DECAY RATES OF AN EMITTER NEAR A METAL SPHERE: LIMITS AND SCALING

1. Premises and rates

A point dipole stands in vacuum at distance d = a + z from the centre of a sphere of radius a and points along the radius. The sphere has a local permittivity ε = ε′ + iε″ with ε″ > 0. Fields vary as exp(−iωt), units are Gaussian, k = ω/c, and μ is the transition matrix element, so the equivalent classical dipole has amplitude 2μ. Fields near the sphere are electrostatic: kd ≪ 1 and k³|α₁| ≪ 1.

The dipole's potential at r < d is −μ Σ (l+1) r^l P_l/d^(l+2). Continuity of the potential and of ε∂Φ/∂r at r = a turns each r^l into r^l − α_l/r^(l+1), with

α_l = a^(2l+1) β_l,  β_l = l(ε−1)/(lε+l+1).

The l = 1 response is a dipole 2α₁μ/d³ parallel to μ. Radiated power grows as the square of the total dipole:

Γ_rad = Γ₀ |1 + 2α₁/d³|²,  Γ₀ = 4k³μ²/(3ħ).

The reflected field at the emitter is μ Σ (l+1)² α_l/d^(2l+4). The power it draws from the dipole, divided by ħω, is

Γ_nr = (2μ²/ħ) Σ (l+1)² Im α_l/d^(2l+4),  l = 1, 2, …

2. Dimensional analysis

Let x = a/d and s = z/a, so x = 1/(1+s). Then

Γ_rad/Γ₀ = 1 + 4x³ Re β₁ + 4x⁶|β₁|²,
Γ_nr/Γ₀ = [3/(2(ka)³)] Σ (l+1)² x^(2l+4) Im β_l,
Im β_l = l(2l+1)ε″/|lε+l+1|².

At fixed ε and x the first ratio does not depend on k, and the second scales as (ka)⁻³.

3. Distance

Far, x ≪ 1. The first two terms of the sum give

Γ_nr/Γ₀ = [6 Im α₁/(k³d⁶)] [1 + w x² + O(x⁴)],  w = 9 Im β₂/(4 Im β₁),
Γ_rad/Γ₀ = 1 + 4x³ Re β₁ + O(x⁶).

Near, s ≪ 1 at fixed ε. Put u = 1/(ε+1) = u′ + iu″ and β = (ε−1)/(ε+1) = 1 − 2u. Then β_l = β(1 − u/l + u²/l² − …). With q = x², geometric sums give

4s³ Σ (l+1)² q^(l+2) = 1 − s/2 + s²/2 + …
4s³ Σ (l+1)² q^(l+2)/l = s + s² + …
4s³ Σ (l+1)² q^(l+2)/l² = 2s² + …

The remainders are O(s³ ln(1/s)). Taking imaginary parts and using Im β = −2u″:

Γ_nr/Γ₀ = [3 Im β/(8(kz)³)] [1 − 2u′s + (1 − 4u′ + 6u′² − 2u″²)s² + …].

The leading term is the flat-surface law

Γ_nr = μ² Im[(ε−1)/(ε+1)]/(2ħz³).

An image dipole βμ at distance 2z gives the same result, since its field is 2βμ/(2z)³. For ε′ < −1, u′ is negative and the first curvature correction raises the rate. The radiative rate stays finite at contact:

Γ_rad/Γ₀ = |3ε/(ε+2)|² [1 − 4s Re(1 − 1/ε) + O(s²)].

This contact value belongs to a small sphere, z ≪ a ≪ 1/k. It is not the radiative rate at an infinite plane.

Between the regimes, the l = 2 term overtakes the l = 1 term at

x² = 4 Im β₁/(9 Im β₂) = 2|2ε+3|²/(15|ε+2|²), if this is below 1.

4. Radius at fixed z

For a ≪ z, Γ_nr ∝ a³/z⁶ and Γ_rad/Γ₀ − 1 ∝ a³/z³. For z ≪ a, Γ_nr no longer depends on a to leading order, and its first correction is −2u′z/a.

5. Permittivity

Weak contrast, |ε−1| ≪ 1:
β_l = l(ε−1)/(2l+1) − l²(ε−1)²/(2l+1)² + …

Large |ε|, flat surface:
Im β = (2ε″/|ε|²)(1 − 2ε′/|ε|² + …).
Absorption then vanishes as ε″/|ε|², while Γ_rad/Γ₀ tends to (1 + 2x³)², which is 9 at contact.

Loss. For the flat surface Im β = 2ε″/[(ε′+1)² + ε″²].
– If ε″ ≪ |ε′+1|: Im β = [2ε″/(ε′+1)²][1 − ε″²/(ε′+1)² + …], linear in the loss.
– If ε″ ≫ |ε′+1|: Im β = (2/ε″)[1 − (ε′+1)²/ε″² + …], inverse in the loss.
The crossover is at ε″ = |ε′+1|. For multipole l, replace ε′+1 by ε′+(l+1)/l.

6. Where heating equals radiation

Let Y = Γ_rad/(Γ_rad + Γ_nr). The crossover is Y = 1/2.

For fixed ε′ < −2, Re β₁ > 0 keeps Γ_rad above Γ₀, and no lε′+l+1 vanishes, so Γ_nr at fixed z goes to zero with ε″. Small loss at fixed ka then brings the crossover close to the surface. Equating the leading near laws gives

kz₀ = (Im β/24)^(1/3) |(ε+2)/ε|^(2/3).

Inserting both first corrections gives

z_c = z₀ {1 + (z₀/3a)[4 Re(1 − 1/ε) − 2u′] + …}.

A small radius at fixed ε puts the crossover many radii away. Equating the far laws gives, with x₀ = a/d₀,

d₀ = (6 Im α₁/k³)^(1/6),
d_c = d₀ [1 + w x₀²/6 − (2/3) x₀³ Re β₁ + …].

7. Numbers for a model of an Eu³⁺ ion at a silver surface

The ion is replaced by a radial point dipole with assumed wavelength 600 nm and assumed free decay rate Γ₀ = 1000 s⁻¹. The metal has assumed ε′ = −15 and ε″ = 1. The surface is that of a sphere with a = 20 nm, locally flat for z ≪ a. The results are the model's, not measured properties of europium or silver.

Here 1/k = 95.5 nm and k³|α₁| = 0.0113. At the largest distance in the table kd = 0.314.

z (nm) ; Γ_rad/Γ₀ ; Γ_nr/Γ₀ from the sum ; flat law ; Y
1 ; 9.76 ; 3350 ; 3320 ; 0.00291
2 ; 8.11 ; 424 ; 414 ; 0.0188
5 ; 5.10 ; 27.6 ; 26.5 ; 0.156
10 ; 2.99 ; 3.27 ; 3.32 ; 0.477

– Lifetime at z = 1 nm: 1/(Γ_rad + Γ_nr) = 298 ns, against 1 ms for the free emitter.
– Contact limit of Γ_rad/Γ₀: 12.0.
– Curvature factor in Γ_nr: 1 + 0.142 s + 1.31 s².
– The two curvature terms are equal at s = 0.108, or z = 2.16 nm.
– The l = 2 term overtakes l = 1 when z falls below 6.38 nm.
– Loss regime: ε″/|ε′+1| = 0.0714, on the linear side.
– Y = 1/2: the leading near law gives z₀ = 6.52 nm, the first correction moves it to 9.64 nm, and the full sum gives 10.4 nm. The correction brings the estimate closer to the full result.
– For a smaller sphere, a = 2 nm, the far law gives d₀ = 9.51 nm, the corrected form 9.55 nm, and the full sum 9.56 nm.

8. Scaling summary

Γ_nr/Γ₀ follows (kz)⁻³ Im β for z ≪ a and (kd)⁻⁶ k³ Im α₁ for d ≫ a. Γ_rad/Γ₀ runs from |3ε/(ε+2)|² at contact to 1 far away. Both statements hold under kd ≪ 1 and k³|α₁| ≪ 1.

The full sum for Γ_nr/Γ₀ passes from the flat-surface law close to the sphere to the far law at large distance, and lies between the two at z = a. The rates are plotted against z for the smaller sphere, a = 2 nm, at a wavelength of 600 nm with ε′ = −15 and ε″ = 1. Γ_rad/Γ₀ varies much less over this range, and the two rates are equal at z = 7.56 nm.

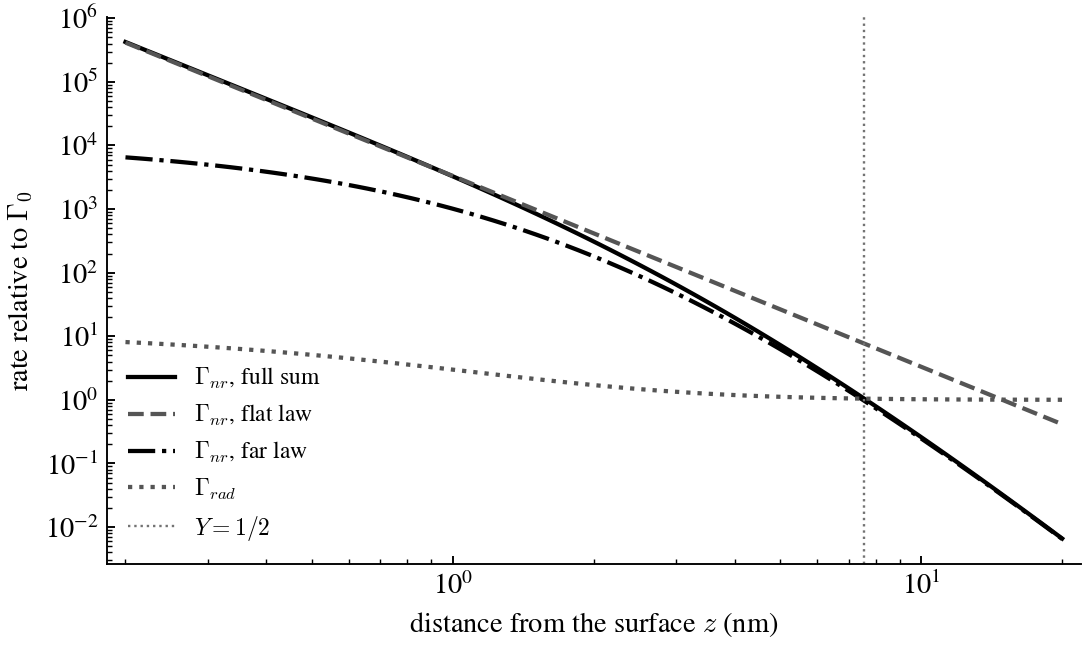

